# Latch-up trigger: why is the error zero in the middle?

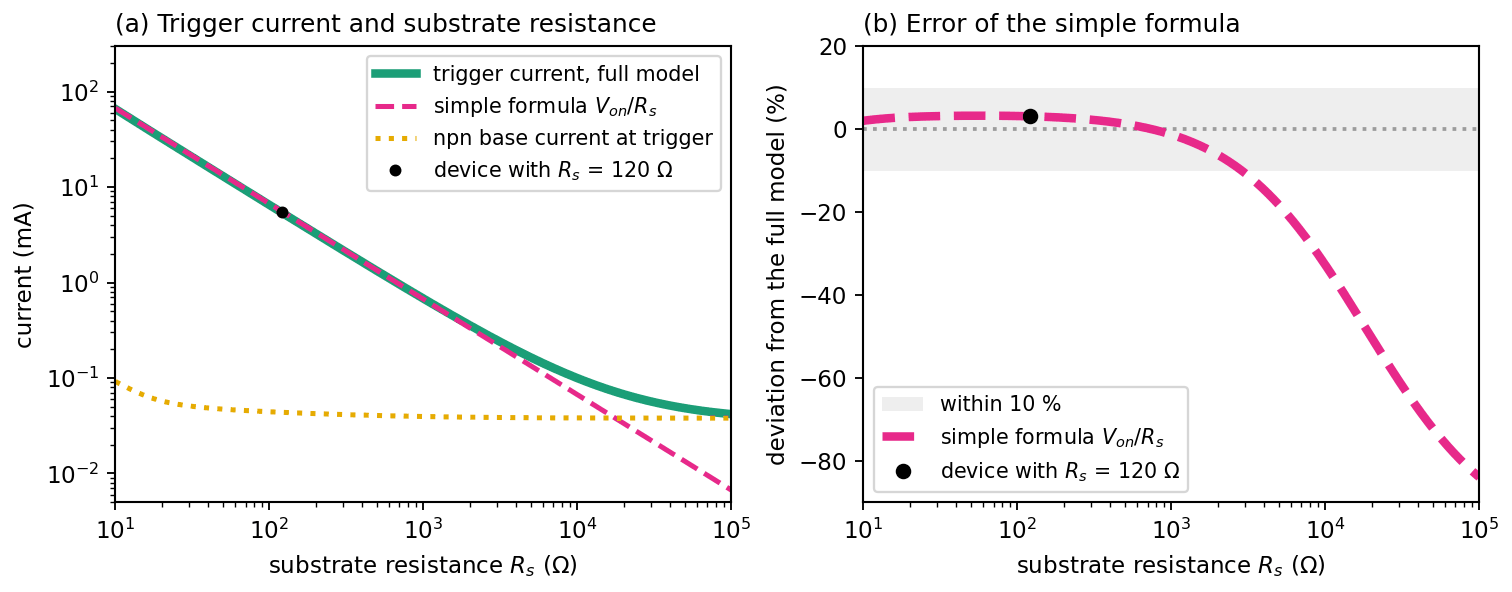

CMOS chips contain two unwanted transistors, an npn and a pnp, each feeding the other's base. Inject enough current into the substrate and the pair switches itself on: latch-up. The trigger current is the most the off state can take. Today's curves come from a two-transistor model at 350 K with constant gains.

The simple formula says that all the injected current drains through the substrate resistance $R_s$, until the voltage across it reaches the npn's turn-on value, $V_{on} = 0.67$ V. So the trigger current should be $V_{on}/R_s$.

I expected the error in panel (b) to grow steadily from zero. Instead the dashed curve starts slightly positive, stays nearly level, then dives through the zero line. Does the formula become exact at the crossing, or do two errors cancel there?

## Testing the cancellation

**Error 1: the voltage.** Around the crossing, the model triggers at about 0.645 V across $R_s$, not 0.67 V. The formula therefore counts an extra $0.025\ \text{V}/R_s$.

**Error 2: the missing path.** Some current enters the npn base instead of $R_s$. The yellow curve in panel (a) puts this at about 0.040 mA near 1 kΩ. The pnp already supplies about 0.005 mA, so the injected current must cover an extra 0.035 mA that the formula leaves out.

The two cancel when

$$R_s = \frac{0.025\ \text{V}}{0.035\ \text{mA}} \approx 0.7\ \text{k}\Omega .$$

Now find the zero crossing in panel (b), remembering that the axis is logarithmic. It fits. The formula is no better founded there than at the black dot; its two faults just happen to be equal.

Why is the yellow curve so flat over most of the plot? The npn's gain is 12, so a base current of 0.038 mA means a collector current of 0.46 mA. Nearly all of that flows through the 1 kΩ well resistance across the pnp's base and emitter, giving 0.46 V: enough to bring the pnp into play. The floor is thus set mainly by what it takes to wake the *other* transistor, and $R_s$ hardly enters.

## Where the formula will do

The same two errors should predict where the formula falls 10 % short:

$$\frac{0.67\ \text{V}}{R_s} = 0.9\left(\frac{0.645\ \text{V}}{R_s} + 0.035\ \text{mA}\right)$$

This gives $R_s \approx 2.8$ kΩ, which is where the dashed curve leaves the grey band.

**Working range: $V_{on}/R_s$ is within 10 % of the full model from 10 Ω, the lowest value drawn, to about 2.8 kΩ.** The device at the black dot is well inside.

The upper limit belongs to this pair of transistors. A smaller well resistance or a lower npn gain would raise the yellow floor and bring the limit down. At the low end I wondered whether the large trigger current, 66 mA at 10 Ω, would spoil the assumption of constant gains. But the yellow curve reads only 0.092 mA there, so the npn's collector carries $12 \times 0.092 \approx 1.1$ mA. Nearly all the injected current runs through $R_s$, not through the transistor.

The sign is useful for design. Left of the zero crossing, the formula slightly overstates how much current the device can take. Right of it, the formula understates the tolerance, so it errs on the safe side, even where the percentage looks terrible.

One last try: keep the simple formula, but add the missing current as a constant:

$$I_{trig} \approx \frac{V_{on}}{R_s} + 0.035\ \text{mA}$$

At 100 kΩ this gives $0.0067 + 0.035 \approx 0.042$ mA. Compare that with the right-hand end of the teal curve. One constant has repaired the formula where it was worst.

Run time: the calculation behind this took 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
